# Why does the facet at the bottom of a V-groove stop shrinking during growth?

Suppose I grow an $\mathrm{Al}_{0.3}\mathrm{Ga}_{0.7}\mathrm{As}$ barrier by metal-organic vapour epitaxy at 650 °C in a V-groove. The groove has two inclined sidewalls and a narrow flat facet at the bottom, and the vapour makes the sidewalls rise faster than the bottom. From geometry I conclude that the sidewalls close in and that the bottom facet vanishes in a finite time.

How can capillary surface diffusion stop this at a finite width? I would like to derive that width, prefactor included, and to know how thick a layer I must grow before the starting width is forgotten.

---

## Answer

Surface diffusion adds to the bottom facet a growth rate $K/l^3$, where $l$ is its width and $K$ is a constant. If the sidewalls otherwise outgrow the bottom by $R$, the two effects balance at $l_*=(K/R)^{1/3}$. This result rests on five premises.

1. **Shape.** The groove is straight and mirror-symmetric. In its cross-section $y$ is horizontal, measured from the centre, and $z$ is vertical. The bottom facet is horizontal, and the sidewalls make an angle $\theta$ with the horizontal, $0<\theta<\pi/2$. The facets stay flat, no new facet appears, and $l$ is a continuous variable.
2. **Supply.** All growth rates are measured vertically. The sidewalls rise at $v_s$, so their velocity along their own normal is $v_s\cos\theta$. The vapour by itself raises the bottom at $v_0$. Both rates are uniform and constant, and $R=v_s-v_0$.
3. **Energy.** The bottom and the sidewalls have constant surface free energies $\gamma_b$ and $\gamma_s$ per unit area. One growth unit, a cation with its anion, has volume $\Omega$. The crystal is unstrained.
4. **Transport.** Cation adatoms of areal density $n$ and diffusion coefficient $D$ carry the surface flux $j=-M\,d\mu/dy$, where $\mu$ is their chemical potential. By the Einstein relation $M=nD/k_BT$, taken as constant, at temperature $T$. The adatoms are in local equilibrium with the facet, apart from a supersaturation that is the same on all facets and is absorbed in a reference potential $\mu_0$.
5. **Reservoir.** The sidewalls hold the potential at both edges of the bottom facet at $\mu_0$, the value for an infinitely wide facet. The material they give up does not change $v_s$.

Energies and numbers of growth units are counted per unit length of groove.

### Problem 1. How does the width respond to the growth rates?

*The bottom rises at a total rate $v_b$. Find $dl/dt$.*

**Solution.** Write the bottom as $z=z_b$ and the sidewalls as $z=z_s+|y|\tan\theta$, where $z_s$ is the height at which the extended sidewalls would meet. The corners lie where the two heights agree, at $|y|=(z_b-z_s)\cot\theta$. Hence

$$l=2(z_b-z_s)\cot\theta .$$

Since $dz_b/dt=v_b$ and $dz_s/dt=v_s$,

$$\frac{dl}{dt}=a\,(v_b-v_s),\qquad a=2\cot\theta . \tag{1}$$

Without diffusion $v_b=v_0$ and $dl/dt=-aR$. For $R>0$ a facet of initial width $l_0$ then vanishes at the time $l_0/(aR)$, which is the conclusion in your question. A steady width requires $v_b=v_s$, so the bottom must receive an extra rate equal to $R$.

### Problem 2. Why is a narrow bottom facet a sink?

*Find the chemical potential of the bottom facet, averaged over its width.*

**Solution.** Raise the bottom by $\delta z$ with the sidewall planes fixed. To first order this adds $\delta N=l\,\delta z/\Omega$ growth units. The bottom widens by $2\cot\theta\,\delta z$, and each sidewall loses a strip of slant length $\delta z/\sin\theta$. The surface free energy changes by

$$\delta F_{\rm surf}=\left(2\gamma_b\cot\theta-\frac{2\gamma_s}{\sin\theta}\right)\delta z=-\Gamma\,\delta z,$$

where

$$\Gamma=\frac{2(\gamma_s-\gamma_b\cos\theta)}{\sin\theta}. \tag{2}$$

Because the facet stays flat, the new units are spread uniformly over it. The free energy they bring from the adatom layer is therefore $\bar\mu\,\delta N$, with $\bar\mu$ the average of $\mu(y)$ over the facet. Local equilibrium equates this to $\mu_0\,\delta N+\delta F_{\rm surf}$, which gives

$$\bar\mu=\mu_0-\frac{\Gamma\Omega}{l}. \tag{3}$$

From here on assume $\gamma_s>\gamma_b\cos\theta$, so that $\Gamma>0$. Filling the groove then lowers the surface energy, and the bottom lies below the sidewalls in chemical potential. The energy released per unit rise is independent of $l$, while the number of units that share it is proportional to $l$. The depth of the sink therefore scales as $1/l$.

### Problem 3. Where does the inverse cube come from?

*(a) Find the growth rate $v_c$ that capillary diffusion adds to the bottom. (b) Find how it changes if premise 5 is relaxed by a transport resistance at the edges.*

**Solution.** (a) Conservation of growth units on the facet gives

$$v_c=-\Omega\frac{dj}{dy}=\Omega M\frac{d^2\mu}{dy^2}.$$

A flat facet needs $v_c$ independent of $y$, so $\mu(y)$ is a parabola. With the value $\mu_e$ at both edges $y=\pm l/2$,

$$\mu(y)=\mu_e-\frac{v_c}{2\Omega M}\left(\frac{l^2}{4}-y^2\right).$$

The bracket averages to $l^2/6$ over the facet, and so

$$v_c=\frac{12\,\Omega M}{l^2}\,(\mu_e-\bar\mu). \tag{4}$$

Premise 5 sets $\mu_e=\mu_0$. Inserting (3),

$$v_c=\frac{K}{l^3},\qquad K=\frac{12\,\Omega^2\,\Gamma\,nD}{k_BT}. \tag{5}$$

One factor $1/l$ comes from the depth of the sink, a second from turning that depth into a gradient, and a third from spreading the inflow over the facet. The constant $K$ has the dimension length⁴/time.

An energy balance confirms the factor 12. The flux is $j=-v_cy/\Omega$, and it dissipates free energy at the rate

$$\int_{-l/2}^{l/2}\frac{j^2}{M}\,dy=\frac{v_c^2\,l^3}{12\,\Omega^2M}.$$

Setting this equal to the rate $\Gamma v_c$ at which surface energy is released returns (5).

(b) Each edge delivers the flux $J=v_cl/(2\Omega)$. Let this flux cost a potential drop $\mu_0-\mu_e=\lambda J/M$, which defines a resistance length $\lambda$. Adding the drop to the one in (4) gives

$$\frac{\Gamma\Omega}{l}=\frac{v_c\,(l^2+6\lambda l)}{12\,\Omega M},\qquad\text{so}\qquad v_c=\frac{K}{l^2\,(l+6\lambda)}.$$

The inverse cube thus holds for $l\gg6\lambda$, and it turns into an inverse square for $l\ll6\lambda$. Premise 5 is the case $\lambda=0$, which is used in all that follows.

### Problem 4. Which width is selected, and is it stable?

*Find the steady width and the decay rate of a small deviation from it.*

**Solution.** Put $v_b=v_0+K/l^3$ into (1):

$$\boxed{\frac{dl}{dt}=a\left(\frac{K}{l^3}-R\right)} \tag{6}$$

For $R\le0$ the right side is positive at every width, so the facet keeps widening and has no steady state. For $R>0$ the right side falls monotonically from $+\infty$ to $-aR$ as $l$ increases. It therefore has a single zero,

$$\boxed{l_*=\left(\frac{K}{R}\right)^{1/3}} \tag{7}$$

A narrower facet draws more than the rate $R$ from the sidewalls, outgrows them and widens. A wider facet draws less, falls behind and narrows. At $l_*$ all three facets rise at $v_s$, and the profile moves upward without changing shape.

Now write $l=l_*+\delta l$ and expand (6) to first order:

$$\frac{d\,\delta l}{dt}=-\frac{3aK}{l_*^4}\,\delta l .$$

With $K=Rl_*^3$ this gives $\delta l\propto e^{-t/\tau}$, where

$$\boxed{\frac1\tau=\frac{3aR}{l_*}} \tag{8}$$

During one time constant the sidewalls gain the vertical thickness

$$h_*=v_s\tau=\frac{l_*}{3a}\,\frac{v_s}{R}. \tag{9}$$

The factor $a$ sets the speed of the approach and drops out of (7), although $\theta$ still enters the width through $\Gamma$. Neither $l_*$ nor $\tau$ depends on the starting width.

### Problem 5. How long does a large deviation take to decay?

*For $R>0$, integrate (6) from an arbitrary starting width $l_0>0$.*

**Solution.** In terms of $u=l/l_*$, equation (6) becomes

$$\tau\frac{du}{dt}=\frac{1-u^3}{3u^3}.$$

For $u\ne1$ separate the variables and use partial fractions:

$$\frac{dt}{\tau}=\frac{3u^3\,du}{1-u^3}=\left(-3+\frac1{1-u}+\frac{u+2}{u^2+u+1}\right)du .$$

Integration from $u_0=l_0/l_*$ gives

$$t=\tau\,[G(u)-G(u_0)], \tag{10}$$

with

$$G(u)=-3u-\ln|1-u|+\tfrac12\ln(u^2+u+1)+\sqrt3\,\arctan\frac{2u+1}{\sqrt3}.$$

The function $G$ increases toward $u=1$ from both sides and diverges there. Every starting width therefore tends to $l_*$ monotonically and without crossing it. Three regimes follow.

- For $l\gg l_*$ the capillary term in (6) is small beside $R$, and the facet narrows at the constant speed $aR$.
- For $l\ll l_*$ the capillary term dominates, and $l^4=l_0^4+4aKt$.
- Near $l_*$ the term $-\ln|1-u|$ dominates the change of $G$, which reproduces the exponential decay of Problem 4.

The speed in (6) equals the speed of the linearised equation multiplied by $(u^2+u+1)/(3u^3)$. This factor is below 1 for $u>1$ and above 1 for $u<1$. A wide facet thus takes longer to settle than the exponential law predicts, and a narrow facet takes less time.

### Problem 6. What changes in an alloy?

*The vapour supplies $\mathrm{Al}_x\mathrm{Ga}_{1-x}\mathrm{As}$ with the same Al fraction $x$ to all facets. Assume that Ga diffuses, that Al is incorporated where it lands, and that $\Omega$, $\gamma_b$ and $\gamma_s$ do not depend on composition. (a) Find the steady Al fraction $x_b$ of the bottom facet. (b) Find the steady width if the chemical potential includes ideal mixing.*

**Solution.** (a) The quantities $n$ and $D$ now refer to Ga, and the capillary rate $v_c$ consists of GaAs. The bottom receives AlAs at the rate $xv_0$ out of a total $v_0+v_c$. In the steady state $v_c=R$, so

$$x_b=\frac{xv_0}{v_0+R}=x\left(1-\frac{R}{v_s}\right). \tag{11}$$

The rising facet leaves behind a vertical Ga-rich stripe as wide as itself. The composition of the stripe is fixed by the ratio of the supply rates and does not contain $K$.

(b) If the chemical potential is taken to be independent of composition, equations (5) to (10) carry over unchanged. In an ideal solid solution, however, a GaAs unit has the additional potential $k_BT\ln(1-x)$. Enriching the bottom in Ga then makes the sink shallower, and (3) is replaced by

$$\bar\mu=\mu_0-\frac{\Gamma\Omega}{l}+k_BT\ln\frac{1-x_b}{1-x}.$$

In the steady state $x_b$ is given by (11). Equation (4) with $v_c=R$ becomes

$$R=\frac{K}{l^3}\left(1-\frac{l}{l_m}\right),\qquad l_m=\frac{\Gamma\Omega}{k_BT\,\ln[(1-x_b)/(1-x)]}. \tag{12}$$

Here $l_m$ is the width at which the mixing term would cancel the capillary term. With $u=l/l_*$ and $l_*$ still defined by (7),

$$u^3+\varepsilon u=1,\qquad \varepsilon=\frac{l_*}{l_m}. \tag{13}$$

The left side rises monotonically from 0 at $u=0$ to $1+\varepsilon$ at $u=1$. There is consequently one positive root, and it lies below 1: mixing narrows the facet. To first order in $\varepsilon$ the root is $u=1-\varepsilon/3$, so the cube-root law describes the steady width of the ideal alloy when $\varepsilon\ll1$.

### Problem 7. The barrier in your groove

*Take $x=0.3$ at 650 °C. The entries of the table are assumed round parameters of a model groove, so the results belong to that model and are not measured properties of AlGaAs.*

| Assumed parameter | Value |
|---|---|
| Sidewall angle $\theta$ | 50° |
| Bottom surface energy $\gamma_b$ | 1.0 J/m² |
| Sidewall surface energy $\gamma_s$ | 0.9 J/m² |
| Volume per growth unit $\Omega$ | 0.045 nm³ |
| Ga adatom density $n$ | 1 × 10¹¹ cm⁻² |
| Ga diffusion coefficient $D$ | 1 × 10⁻⁹ cm²/s |
| Sidewall rate $v_s$ | 0.30 nm/s |
| Vapour-fed bottom rate $v_0$ | 0.27 nm/s |

*(a) Find the steady width and the relaxation time from (6), which has no mixing term. (b) With the same equation, find the thickness needed to come within 5 % of that width from starting widths of 50 nm and 5 nm. (c) Find the composition at the bottom and the shift of the steady width caused by ideal mixing.*

**Solution.** (a) The temperature is 923 K, so $k_BT$ = 79.6 meV. Equations (1) and (2) give $a$ = 1.68 and $\Gamma$ = 0.672 J/m². Since $\Gamma$ is positive, the bottom is a sink. The sidewalls lead by $R$ = 0.030 nm/s, and (5) gives $K$ = 128 nm⁴/s.

The steady width from (7) is

**$l_*$ = 16.2 nm.**

At this width the mean potential of the facet lies 11.6 meV below that of the sidewalls. By (8), small deviations decay with the time constant

**$\tau$ = 107 s.**

By (9), they shrink by a factor $e$ for every 32.2 nm of barrier grown. Doubling both supply rates at fixed $K$ would double $R$ and multiply the width by $2^{-1/3}$, giving 12.9 nm.

(b) The wide facet approaches from above and must reach $u$ = 1.05. The narrow facet approaches from below and must reach $u$ = 0.95. Equation (10) gives the times, and multiplication by $v_s$ gives the vertical thicknesses. The last column holds the time that the exponential law of Problem 4 would give.

| $l_0$ (nm) | $u_0$ | Time from (10) (s) | Thickness (nm) | Linearised time (s) |
|---|---|---|---|---|
| 50 | 3.08 | 926 | 278 | 401 |
| 5 | 0.308 | 166 | 49.8 | 282 |

The linearised time is too short for the wide facet and too long for the narrow one, as Problem 5 requires. The wide facet is the slower of the two. Since the approach is monotonic, a barrier of 278 nm brings every starting width between 5 nm and 50 nm within 5 % of $l_*$.

The width $l$ from (10) is plotted against the thickness grown, $v_st$, for $l_0$ = 50 nm and 5 nm, with the assumed parameters of the model groove and with the exponential law for comparison. The wide facet at first stays close to the straight line of growth without diffusion, which would close it after 298 nm, but then levels off at $l_*$ and comes within 5 % of it at the vertical line. The narrow facet approaches the same width from below, ahead of its exponential, while the wide one lags behind its own.

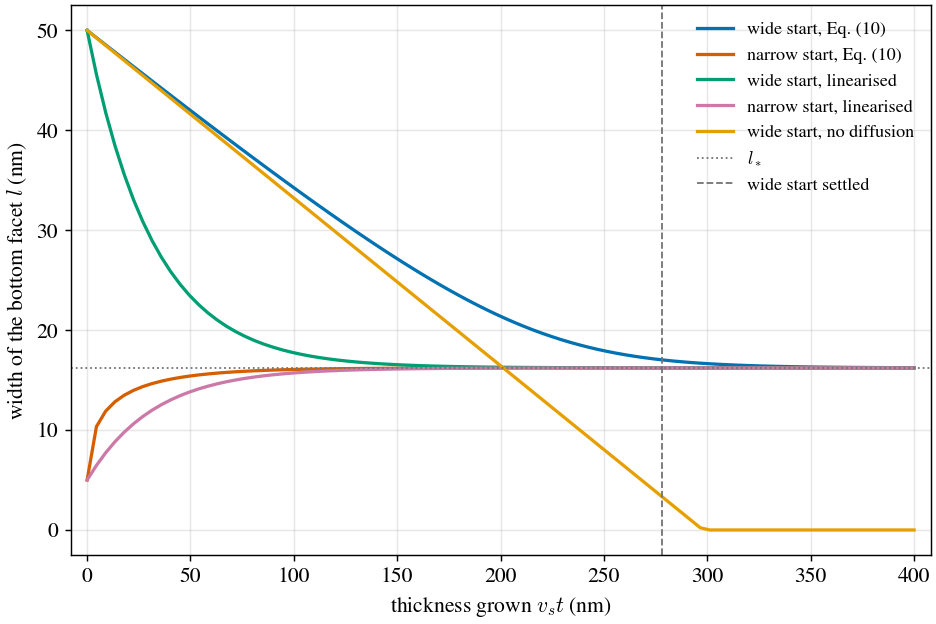

(c) Equation (11) gives $x_b$ = 0.27. From (12), $l_m$ = 56.5 nm, so $\varepsilon$ = 0.287. The root of (13) is $u$ = 0.905, which means that ideal mixing narrows the steady facet by 9.5 %.

In the steady state the model barrier therefore contains a vertical stripe with Al fraction 0.27, against 0.3 on the sidewalls. The stripe and the bottom facet are **16.2 nm** wide by the capillary law (7), and **14.7 nm** wide when ideal mixing is included.